# Exponential loss of straight tracks to random vias

A via that passes through a wiring layer takes away the metal under its own footprint, and it also stops every straight wire whose path comes too near. This section derives the probability that a straight track avoids all vias of a random field. It then finds the lengths of the free runs between blockages, the chance of a free bundle of tracks, and the gain from placing the same vias in aligned rows.

## Premises and conventions

The wiring layer is the $xy$ plane, and tracks run along $x$. The derivation uses four premises.

1. **Vias.** Each via is a square of side $w$ with its sides parallel to the axes. Its centre is $(X,Y)$.
2. **Wires.** A track segment has a centre line of length $l$ at fixed $y$. Its metal is the union of all squares of side $t$ centred on points of that line. The metal thus has width $t$ and extends by $t/2$ beyond each end of the centre line.
3. **Spacing rule.** A wire square and a via conflict if the gap between them is less than $s$ in the $x$ direction and also less than $s$ in the $y$ direction. Overlap counts as a negative gap. A gap equal to $s$ is allowed.
4. **Randomness.** $N$ via centres are placed independently and uniformly in a region of area $S$. The limit $S\to\infty$ is taken at fixed areal density $n=N/S$. Independence means that two vias of the model may overlap.

A point of the plane is called *free* if a wire square centred there conflicts with no via. A segment is free if every point of its centre line is free. The length $l$ refers to the centre line throughout.

## The strip forbidden by one via

Take a wire square centred at $(x,y)$ and a via centred at $(X,Y)$. The half-widths of the two squares are $t/2$ and $w/2$, so the gap in the $x$ direction is

$$|x-X|-\frac{w}{2}-\frac{t}{2}.$$

The gap in the $y$ direction has the same form with $y$ and $Y$. By the spacing rule, the two conflict when both gaps are less than $s$, which means

$$|x-X|<\frac d2\quad\text{and}\quad |y-Y|<\frac d2,\qquad d=w+t+2s. \tag{1}$$

Each via therefore forbids track centres within a square of side $d$. Seen along the track direction, this is a strip of total width $d$. The width contains the via, one full wire width and two spacings, because the wire may pass on either side.

## The area that must be empty

Put the centre line of the segment at $0\le x\le l$, $y=0$. A via blocks the segment if condition (1) holds for at least one point of the centre line.

The condition on $y$ is the same for all these points: $|Y|<d/2$. The condition on $x$ requires some $x$ in $[0,l]$ with $|x-X|<d/2$. Such an $x$ exists exactly when $X$ lies less than $d/2$ from the interval $[0,l]$, or

$$-\frac d2<X<l+\frac d2 .$$

The via centres that block the segment thus fill a rectangle $B$ of length $l+d$ and width $d$. Its area is

$$A(l)=d\,(l+d)=dl+d^2. \tag{2}$$

The term $dl$ is the area swept by the strip along the segment. The term $d^2$ comes from the two ends, where a via centred beyond the end of the centre line can still block its last points. At $l=0$ it is the whole area, since even a single point needs an empty square of side $d$ around it.

## The probability of an empty region

Let $B$ be any fixed region of area $A$ inside the large region of area $S$. One via centre misses $B$ with probability $1-A/S$. The $N=nS$ centres are independent, so the probability that all of them miss $B$ is

$$p_S=\left(1-\frac AS\right)^{nS}.$$

To find the limit, set $u=A/S$ with $0<u<1$. The inequality $\ln z\le z-1$, valid for $z>0$, is used twice. With $z=1-u$ it gives

$$\ln(1-u)\le -u.$$

With $z=1/(1-u)$ it gives $-\ln(1-u)\le u/(1-u)$, so

$$\ln(1-u)\ge-\frac{u}{1-u}.$$

Multiplication of both bounds by $nS$, with $nSu=nA$, yields

$$-\frac{nA}{1-A/S}\le \ln p_S\le -nA .$$

Both bounds tend to $-nA$ as $S\to\infty$. Hence

$$\Pr(B\text{ is empty})=e^{-nA}. \tag{3}$$

The result depends on the area of $B$ and not on its shape. For two disjoint regions the areas add, so the probability that both are empty is the product of the separate probabilities.

## The survival law for a straight track

Insertion of area (2) into (3) gives the probability that a segment at a prescribed place is free:

$$P(l)=e^{-nd(l+d)}. \tag{4}$$

For $l=0$ this is the probability that a given point is free,

$$f_0=P(0)=e^{-nd^2}.$$

By translation invariance, $f_0$ is also the expected fraction of free points on a track line.

Now suppose that the starting point of the segment is known to be free. If the whole segment is free, then so is its starting point. The conditional probability is therefore the ratio of the two results:

$$\Pr(\text{segment free}\mid\text{start free})=\frac{P(l)}{P(0)}=e^{-ndl}. \tag{5}$$

This is the exponential law of track loss. **A track that is free at its start stays free over a further length $l$ with probability $e^{-ndl}$.** If nothing is known about the start, the end factor $e^{-nd^2}$ enters as well, as in (4).

The decay length is

$$\lambda=\frac1{nd}=\frac{1}{n(w+t+2s)}. \tag{6}$$

The law has no memory. For a track already free over a length $l_1$, the probability of remaining free over a further length $l_2$ is

$$\frac{P(l_1+l_2)}{P(l_1)}=e^{-l_2/\lambda},$$

which does not contain $l_1$. The reason is geometric: each extension by $l_2$ adds a fresh rectangle of area $d\,l_2$ that must be empty, and this rectangle is disjoint from the one already known to be empty.

## Fixed segments and segments that can slide

Equation (4) applies to a wire whose two ends are prescribed. A wire that may slide along its track has more chances, and the distribution of free runs shows how many more.

Let the point $x=0$ be free. Let $U$ be the distance from it to the first blocked point on the left, and $V$ the distance to the first blocked point on the right. The event $U>u$, $V>v$ means that the segment from $-u$ to $v$ is free, apart from end points of zero probability. That segment has length $u+v$, so by (5)

$$\Pr(U>u,\,V>v\mid 0\text{ free})=e^{-(u+v)/\lambda}=e^{-u/\lambda}\,e^{-v/\lambda}.$$

The joint probability factorises. $U$ and $V$ are therefore independent, and each has the density $\lambda^{-1}e^{-u/\lambda}$ with mean

$$\int_0^\infty \frac{u}{\lambda}\,e^{-u/\lambda}\,du=\lambda .$$

The free run that contains the point has length $L=U+V$. Its density is the convolution

$$g(L)=\int_0^L\frac{e^{-u/\lambda}}{\lambda}\,\frac{e^{-(L-u)/\lambda}}{\lambda}\,du=\frac{L}{\lambda^2}\,e^{-L/\lambda}.$$

A run can hold a segment of length $l$ if $L\ge l$. Integration by parts gives

$$\int_l^\infty \frac{L}{\lambda^2}e^{-L/\lambda}\,dL=\frac l\lambda e^{-l/\lambda}+\int_l^\infty\frac{e^{-L/\lambda}}{\lambda}\,dL=\left(1+\frac l\lambda\right)e^{-l/\lambda}.$$

Multiplication by $f_0$ gives the expected fraction of a track line that lies in free runs of length $l$ or more:

$$Q(l)=e^{-nd^2}\left(1+\frac l\lambda\right)e^{-l/\lambda}=\left(1+\frac l\lambda\right)P(l). \tag{7}$$

Every wire of centre-line length $l$ must lie in such a run, so $Q(l)$ is an upper bound on the expected fraction of track length that these wires can fill. Freedom to slide raises the bound above $P(l)$ by the factor $1+l/\lambda$, but the exponential remains.

## Bundles of parallel tracks

Let adjacent tracks have the pitch $p=t+s$. For $M$ tracks with the same prescribed ends, the expected number of free tracks is $M\,P(l)$. This follows from linearity of expectation and needs no independence between tracks.

The tracks are in fact correlated, since one via can block several of them. For $k$ adjacent tracks to be free together, the union of their rectangles must be empty. Each rectangle has width $d$, and neighbours are displaced by $p$. Because

$$d-p=w+s>0,$$

neighbouring rectangles overlap and the union has no gaps. It is one rectangle of width $d+(k-1)p$ and length $l+d$. By (3),

$$P_k(l)=\exp\{-n\,(l+d)\,[\,d+(k-1)p\,]\}. \tag{8}$$

Independent tracks would give $P(l)^k$, with the width $kd$ in the exponent. Since $p<d$, the true probability is larger for $k\ge2$. Free tracks thus tend to lie side by side.

## The same vias in aligned rows

The exponential comes from the randomness of the via positions. To show this, place vias of the same density on a square lattice with rows along $x$ and lattice constant $a=n^{-1/2}$, and let $d<a$. The lattice has a uniformly random offset relative to the track. The segment is free if its rectangle of length $l+d$ and width $d$ contains no lattice point.

**Short segments, $l+d\le a$.** The rectangle fits into one lattice cell and contains at most one lattice point, apart from offsets of zero probability. The probability that it contains one is its area divided by the cell area $a^2=1/n$. The segment is free with probability

$$P_{\text{row}}=1-nd(l+d).$$

Since $1-z<e^{-z}$ for $z>0$, this is less than the random result (4).

**Long segments, $l+d\ge a$.** A via row falls within the strip of width $d$ with probability $d/a$. If it does, the rectangle is long enough to contain one of its vias. If it does not, no via blocks the segment, whatever its length. Hence

$$P_{\text{row}}=1-\frac da=1-d\sqrt n, \tag{9}$$

which is independent of $l$.

The two arrangements are equally good at the length $l^*$ where (4) equals (9):

$$l^*=-\lambda\ln\left(1-d\sqrt n\right)-d. \tag{10}$$

The inequality $-\ln(1-q)>q$ for $0<q<1$, with $q=d\sqrt n$, gives $l^*+d>\lambda d\sqrt n=a$. The crossing therefore lies in the range where (9) holds. Beyond $l^*$ the random result continues to fall while the aligned one stays constant, so aligned rows preserve more long tracks. They concentrate the blockage on a fixed set of tracks, where random placement spreads it over all of them.

## Via size at constant via area

Let the vias fill a fixed area fraction $\varphi=nw^2$, counted without regard to overlap. With $n=\varphi/w^2$ and $c=t+2s$, the decay length is

$$\lambda=\frac{w^2}{\varphi\,(w+c)},\qquad \frac{d\lambda}{dw}=\frac{w\,(w+2c)}{\varphi\,(w+c)^2}>0. \tag{11}$$

At constant total via area, fewer and larger vias leave longer free runs. The number of obstacles falls as $w^{-2}$, while the width that each one blocks grows more slowly than $w$ because the part $c$ is fixed.

## Numerical illustration: a power-via field

A model power-via field has square vias of side $w=$ 0.5 µm at a density $n=$ 0.02 µm⁻². The signal wires have an assumed width $t=$ 0.1 µm and an assumed spacing $s=$ 0.1 µm. All results below belong to this model.

**Forbidden width.** From (1), $d=w+t+2s=$ 0.800 µm.

**Decay length.** From (6), $\lambda=1/(nd)=$ 62.5 µm.

**Free points.** The expected free fraction of a track line is $f_0=e^{-nd^2}=$ 0.987.

**Segment of prescribed position.** For $l=$ 100 µm, the area that must be empty is $d(l+d)=$ 80.6 µm². The mean number of via centres in it is $nd(l+d)=$ 1.61, and (4) gives $P=$ 0.199. If the start is known to be free, (5) gives $e^{-l/\lambda}=$ 0.202.

The table compares three lengths. The columns show the probability (4) for a prescribed segment, the fraction (7) of track length in sufficiently long free runs, and the probability (9) for aligned rows of equal density.

| $l$ (µm) | $P(l)$, random | $Q(l)$, random | $P_{\text{row}}$, aligned |
|---|---|---|---|
| 10 | 0.841 | 0.976 | 0.887 |
| 100 | 0.199 | 0.518 | 0.887 |
| 300 | 0.00813 | 0.0471 | 0.887 |

The lattice constant of the aligned field is $a=$ 7.07 µm, so all three lengths satisfy $l+d>a$ and (9) applies. The crossing length (10) is $l^*=$ 6.70 µm. All three lengths exceed it, and aligned rows preserve more prescribed segments in each case.

Random placement is compared with aligned rows of equal density in the plot of $P(l)$, $Q(l)$ and $P_{\text{row}}$ against the centre-line length $l$, with $n=$ 0.02 µm⁻², $w=$ 0.5 µm, $t=$ 0.1 µm and $s=$ 0.1 µm held fixed. On the logarithmic vertical scale $P(l)$ falls as a straight line, while $P_{\text{row}}$ stays level after a short initial drop. Freedom to slide lifts $Q(l)$ above $P(l)$, but it too falls far below the aligned result on long segments.

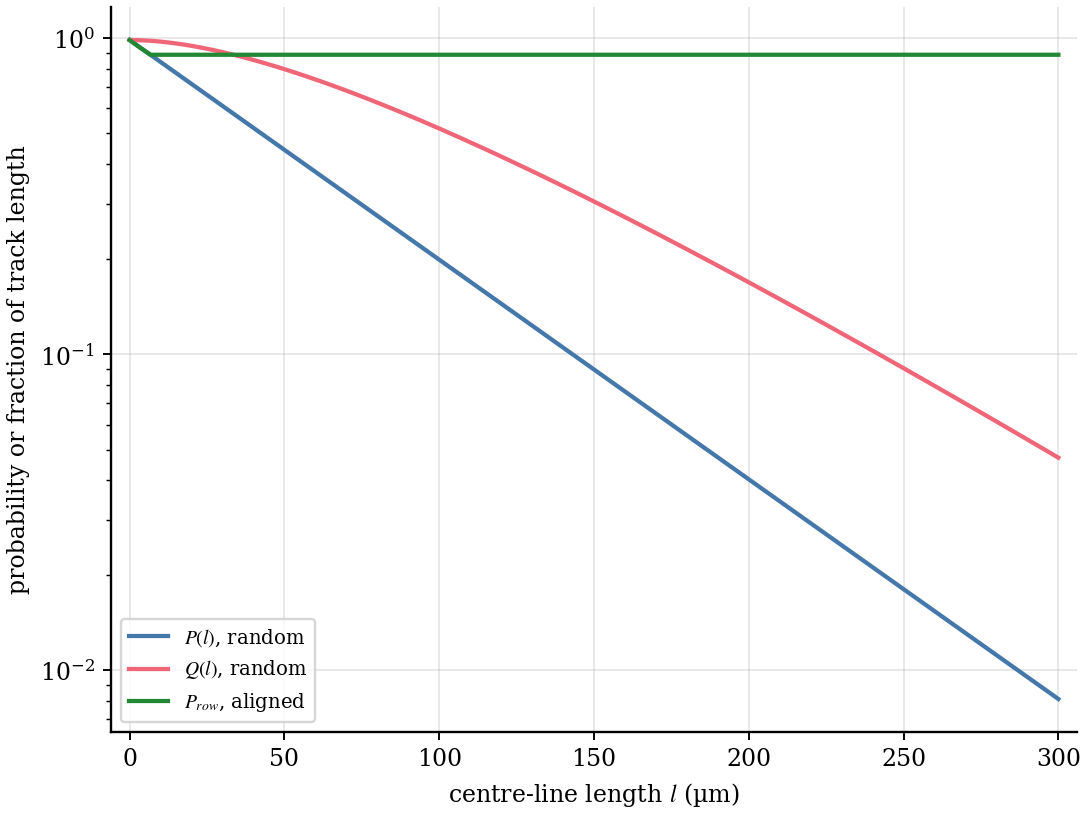

**Bundle.** For 8 adjacent tracks of length 100 µm, the pitch is $p=t+s=$ 0.200 µm and the strip that must be empty is 2.20 µm wide. Equation (8) gives $P_k=$ 0.0119, whereas independent tracks would give 2.49 × 10⁻⁶.

**Density limit.** If a prescribed segment of 100 µm is to be free with probability at least one half, (4) requires $n\le \ln 2/[d(l+d)]=$ 0.00860 µm⁻². The given density exceeds this limit.

**Larger vias.** Doubling the via side at constant via area reduces the density to $n/4$ and changes the forbidden width to 1.30 µm. The decay length rises from 62.5 µm to 154 µm.